\section*{Null collisions and the events that a time step misses}

\subsection*{Problem}

Electrons move through helium, the process gas of a plasma reactor, at a pressure of 1 atm and a temperature of 300 K. A particle simulation advances them in steps of $\Delta t=10\ \mathrm{fs}$. The gas is ideal, its atoms are at rest compared with the electrons, and the electrons are non-relativistic.

The cross-sections are those of a model. With the kinetic energy $\varepsilon$ and the scaled energy $u=\varepsilon/\varepsilon_*$, they are
\begin{equation}
\sigma_{\mathrm{el}}=\frac{\sigma_0}{1+u},\qquad
\sigma_{\mathrm{in}}=
\left\{\begin{array}{ll}
0, & u\le 1,\\[4pt]
\displaystyle\frac{\sigma_1}{u}\left(1-\frac1u\right), & u>1 .
\end{array}\right.
\end{equation}
The assumed parameters are $\varepsilon_*=20\ \mathrm{eV}$, $\sigma_0=0.06\ \mathrm{nm^2}$ and $\sigma_1=0.02\ \mathrm{nm^2}$. The labels stand for elastic and inelastic collisions. All numerical results below belong to this model.

\begin{enumerate}
\item[(a)] Find a constant frequency $\nu_{\max}$ that bounds the total collision frequency at every energy.
\item[(b)] Show that a fictitious process can fill the gap up to $\nu_{\max}$ without changing the true rates. Give the selection probabilities at 5 eV and 40 eV.
\item[(c)] The program allows at most one event per step, with probability $1-\exp(-\nu_{\max}\Delta t)$. Find the fraction of events that it misses.
\item[(d)] The rates are held at their values for 40 eV during a run of 1 ns. Find the mean number of real collisions missed.
\item[(e)] Find the step that limits the missed fraction to 0.1\%, and a sampling rule that removes the loss at any step.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) A ceiling for the collision frequency}

The ideal-gas law gives the number density. A pressure in $\mathrm{J\,m^{-3}}$ divided by an energy in J leaves $\mathrm{m^{-3}}$:
\begin{equation}
n=\frac{p}{k_{\mathrm B}T}=0.0245\ \mathrm{nm^{-3}} .
\end{equation}
An electron of speed $v$ meets atoms at the frequency $\nu_j=n\sigma_j v$ for process $j$. At the energy $\varepsilon_*$ the speed is
\begin{equation}
v_*=\sqrt{\frac{2\varepsilon_*}{m_e}}=2.65\ \mathrm{nm\,fs^{-1}},
\end{equation}
and at other energies $v=v_*\sqrt u$. Hence
\begin{equation}
\nu_{\mathrm{el}}=n\sigma_0v_*\,\frac{\sqrt u}{1+u},\qquad
\nu_{\mathrm{in}}=n\sigma_1v_*\,\frac{1}{\sqrt u}\left(1-\frac1u\right)\quad(u>1).
\end{equation}
The prefactors are $n\sigma_0v_*=3.89\ \mathrm{ps^{-1}}$ and $n\sigma_1v_*=1.30\ \mathrm{ps^{-1}}$.

\paragraph{Pause and predict.} The elastic cross-section falls with energy while the speed rises. At which $u$ does their product peak?

Since $(1-\sqrt u)^2\ge0$, we have $\sqrt u/(1+u)\le 1/2$, with equality at $u=1$. For the inelastic process set $s=1/\sqrt u$. The factor becomes $s-s^3$, whose derivative $1-3s^2$ vanishes at $s=1/\sqrt3$, or $u=3$. The maximum there is $2/(3\sqrt3)$.

The two peaks lie at different energies, 20 eV and 60 eV. Their sum therefore exceeds the total frequency $\nu_T=\nu_{\mathrm{el}}+\nu_{\mathrm{in}}$ at every energy, and it can serve as the ceiling:
\begin{equation}
\nu_{\max}=\frac{n\sigma_0v_*}{2}+\frac{2\,n\sigma_1v_*}{3\sqrt3}
=2.45\ \mathrm{ps^{-1}} .
\end{equation}

\subsubsection*{(b) Why the fictitious process leaves the physics unchanged}

Define a null process with the frequency
\begin{equation}
\nu_0(\varepsilon)=\nu_{\max}-\nu_T(\varepsilon)\ge0 .
\end{equation}
A null event changes neither the velocity nor the energy. Candidate events, real or null, now arrive as a Poisson process of constant rate $\nu_{\max}$. A candidate at energy $\varepsilon$ is assigned to process $j$ with probability $\nu_j(\varepsilon)/\nu_{\max}$, and to the null process with probability $\nu_0(\varepsilon)/\nu_{\max}$.

\paragraph{Pause and predict.} A field may change the electron's energy between collisions. What must the probability of no real collision up to time $t$ be, if the method is right?

For a real rate $\nu_T(t)$ along the collisionless path, it must be $\exp[-\int_0^t\nu_T\,dt']$. To test this, add up all histories that contain null events alone. A history with $k$ null events at ordered times has the weight $e^{-\nu_{\max}t}\nu_0(t_1)\cdots\nu_0(t_k)$. The path is the same in all these histories, because null events do not disturb it. Integration over ordered times gives $1/k!$ of the integral over unrestricted times, so
\begin{equation}
S(t)=e^{-\nu_{\max}t}\sum_{k=0}^{\infty}\frac{1}{k!}
\left[\int_0^t\nu_0\,dt'\right]^k
=\exp\left[-\nu_{\max}t+\int_0^t\nu_0\,dt'\right].
\end{equation}
Inserting $\nu_0=\nu_{\max}-\nu_T$ cancels the ceiling:
\begin{equation}
S(t)=\exp\left[-\int_0^t\nu_T\,dt'\right].
\end{equation}
The probability density for the first real collision to occur at $t$ through process $j$ is
\begin{equation}
S(t)\,\nu_{\max}\,\frac{\nu_j(t)}{\nu_{\max}}=S(t)\,\nu_j(t).
\end{equation}
This is the true law for each process. After the collision the same argument starts again from the new velocity.

The selection probabilities follow from the frequencies in part (a):
\begin{center}
\begin{tabular}{lccc}
Energy & elastic & inelastic & null\\
\hline
5 eV & 0.637 & 0 & 0.363\\
40 eV & 0.750 & 0.188 & 0.062
\end{tabular}
\end{center}
At 5 eV the electron is below the inelastic threshold, which accounts for the zero.

\subsubsection*{(c) The price of one event per step}

From here on, the rates within one step are held at their values for the energy at its start. The mean number of candidates per step is the dimensionless product
\begin{equation}
x=\nu_{\max}\Delta t
=(2.45\ \mathrm{ps^{-1}})(0.0100\ \mathrm{ps})
=0.0245 .
\end{equation}

\paragraph{Pause and predict.} The program uses the correct probability that something happens in the step. Does it then record the correct number of events?

It does not. The number $k$ of candidates has the Poisson probability $p_k=e^{-x}x^k/k!$. The program records one event whenever $k\ge1$, so it loses $k-1$ events whenever $k\ge2$. The mean loss per step is
\begin{equation}
\sum_{k=2}^{\infty}(k-1)p_k
=\sum_{k=1}^{\infty}k\,p_k-\sum_{k=1}^{\infty}p_k
=x-(1-e^{-x}).
\end{equation}
Division by the true mean $x$ gives the missed fraction
\begin{equation}
f(x)=1-\frac{1-e^{-x}}{x}=\frac x2-\frac{x^2}{6}+\cdots
\end{equation}
The leading term has a direct reading. Two candidates fall in one step with probability $x^2/2$ to leading order. One of them is lost, and $x$ were due, so the lost fraction is $x/2$.

For the given step,
\begin{equation}
f=1.21\,\%,\qquad \frac x2=1.22\,\% .
\end{equation}

\paragraph{Pause and predict.} At 5 eV many candidates are null. Is the missed fraction of \emph{real} collisions smaller there?

It is the same. Per step the program records process $j$ with the mean number $(1-e^{-x})\nu_j/\nu_{\max}$, while $\nu_j\Delta t$ are due. The ratio is
\begin{equation}
\frac{(1-e^{-x})\,\nu_j/\nu_{\max}}{\nu_j\Delta t}
=\frac{1-e^{-x}}{x}=1-f ,
\end{equation}
which contains neither $j$ nor the energy. A null candidate can take the one place in the step and displace a real collision.

Compare this with a direct test for a real collision, with probability $1-\exp(-\nu_T\Delta t)$. The same derivation with $\nu_T$ in place of $\nu_{\max}$ gives the missed fraction $f(\nu_T\Delta t)$. At 5 eV this is 0.775\%, less than the 1.21\% of the null-collision version.

The missed fraction grows with the time step, and the null-collision version loses more than the direct test at every step shown. The leading term $x/2$ follows the null-collision curve at short steps and increasingly overestimates the loss at longer ones. The curves show the missed fractions against $\Delta t$ for the gas at 1 atm and 300 K, with the electron energy in the direct test held at 5 eV.

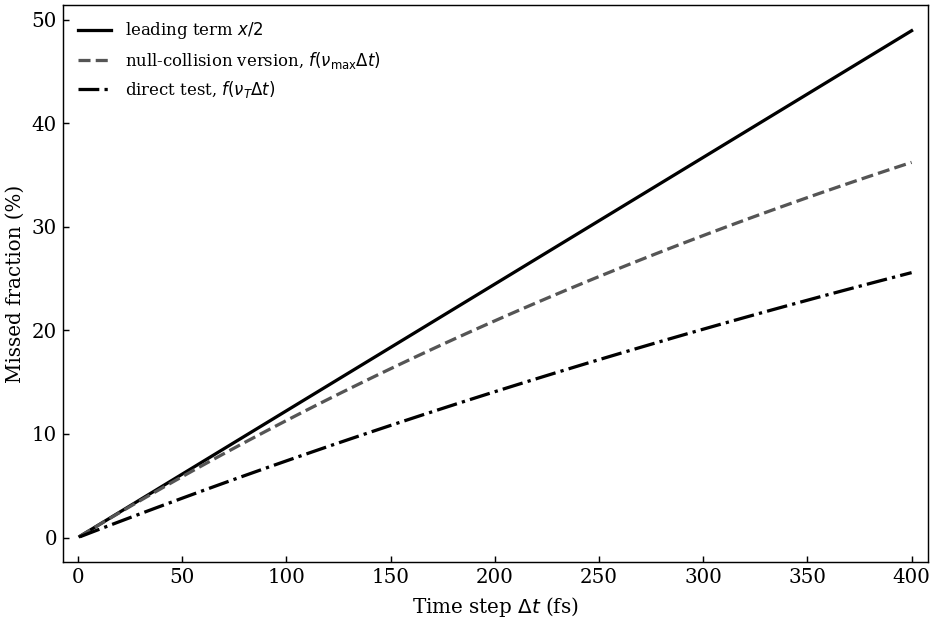

Every recorded frequency is thus $(1-f)\nu_j$. Because $\nu_j$ is proportional to $n$ at fixed energy, the simulated electron collides at the mean rates of a gas with the reduced density
\begin{equation}
(1-f)\,n=0.02417\ \mathrm{nm^{-3}}
\quad\mbox{instead of}\quad
0.02446\ \mathrm{nm^{-3}} .
\end{equation}

\subsubsection*{(d) Collisions lost in a run}

At 40 eV the real frequency is $\nu_T=2.29\ \mathrm{ps^{-1}}$. With the rates held there for $t_{\mathrm{run}}=1\ \mathrm{ns}$, the mean number due is
\begin{equation}
N_{\mathrm{true}}=\nu_Tt_{\mathrm{run}}=2294 .
\end{equation}

\paragraph{Pause and predict.} Which fraction of these is lost: the one built from $\nu_T$ or the one built from $\nu_{\max}$?

Part (c) selects $\nu_{\max}$. The run has $t_{\mathrm{run}}/\Delta t$ steps, and the mean number recorded is
\begin{equation}
N_{\mathrm{rec}}=\frac{t_{\mathrm{run}}}{\Delta t}\,(1-e^{-x})\,
\frac{\nu_T}{\nu_{\max}}=2266 .
\end{equation}
The difference is $fN_{\mathrm{true}}=27.8$ missed real collisions. More runs reduce the statistical scatter of the average but leave this mean deficit in place.

\subsubsection*{(e) A smaller step, or no loss at all}

\paragraph{Pause and predict.} If we set $x/2$ equal to the tolerance $\delta$, do we land on the safe side?

For $s>0$ we have $e^{-s}>1-s$. Integration from 0 to $x$ gives
\begin{equation}
1-e^{-x}>x-\frac{x^2}{2}
\quad\Longrightarrow\quad
f(x)<\frac x2 .
\end{equation}
The simple estimate is an upper bound, so the following step meets the tolerance:
\begin{equation}
\Delta t=\frac{2\delta}{\nu_{\max}}
=\frac{2\times 0.001}{2.45\ \mathrm{ps^{-1}}}
=0.8176\ \mathrm{fs} .
\end{equation}
The largest permitted step solves $f(\nu_{\max}\Delta t)=\delta$. There is one solution, because
\begin{equation}
1-f(x)=\int_0^1e^{-xs}\,ds
\end{equation}
falls steadily as $x$ grows. Numerical solution gives $\Delta t=0.8182\ \mathrm{fs}$.

The loss can also be removed without shortening the step. Draw $r$ uniformly between 0 and 1 and set the time to the next candidate to
\begin{equation}
\tau=-\frac{\ln r}{\nu_{\max}} .
\end{equation}
Then $\tau>t$ means $r<e^{-\nu_{\max}t}$, which has the probability $e^{-\nu_{\max}t}$ required of a Poisson process. The mean interval is $1/\nu_{\max}=409\ \mathrm{fs}$.

\paragraph{Pause and predict.} A candidate has been handled and part of the step remains. What comes next?

Draw another interval from the time of that candidate, and continue until an interval passes the end of the step. Discard that last interval and draw afresh in the next step. This is permitted because
\begin{equation}
\frac{e^{-\nu_{\max}(a+b)}}{e^{-\nu_{\max}a}}=e^{-\nu_{\max}b}:
\end{equation}
having waited a time $a$ does not alter the distribution of the remaining wait $b$. The mean number of candidates per step is then the full $x$. If the energy is updated along the path and after each collision, the selection probabilities of part (b) give the true rates at any $\Delta t$.

\subsubsection*{Result}

The null process reproduces the energy-dependent rates of the model with $\nu_{\max}=2.45\ \mathrm{ps^{-1}}$. One event per step of 10 fs misses the fraction $1-(1-e^{-x})/x=1.21\,\%$ of each kind of collision, which is $\nu_{\max}\Delta t/2$ to leading order.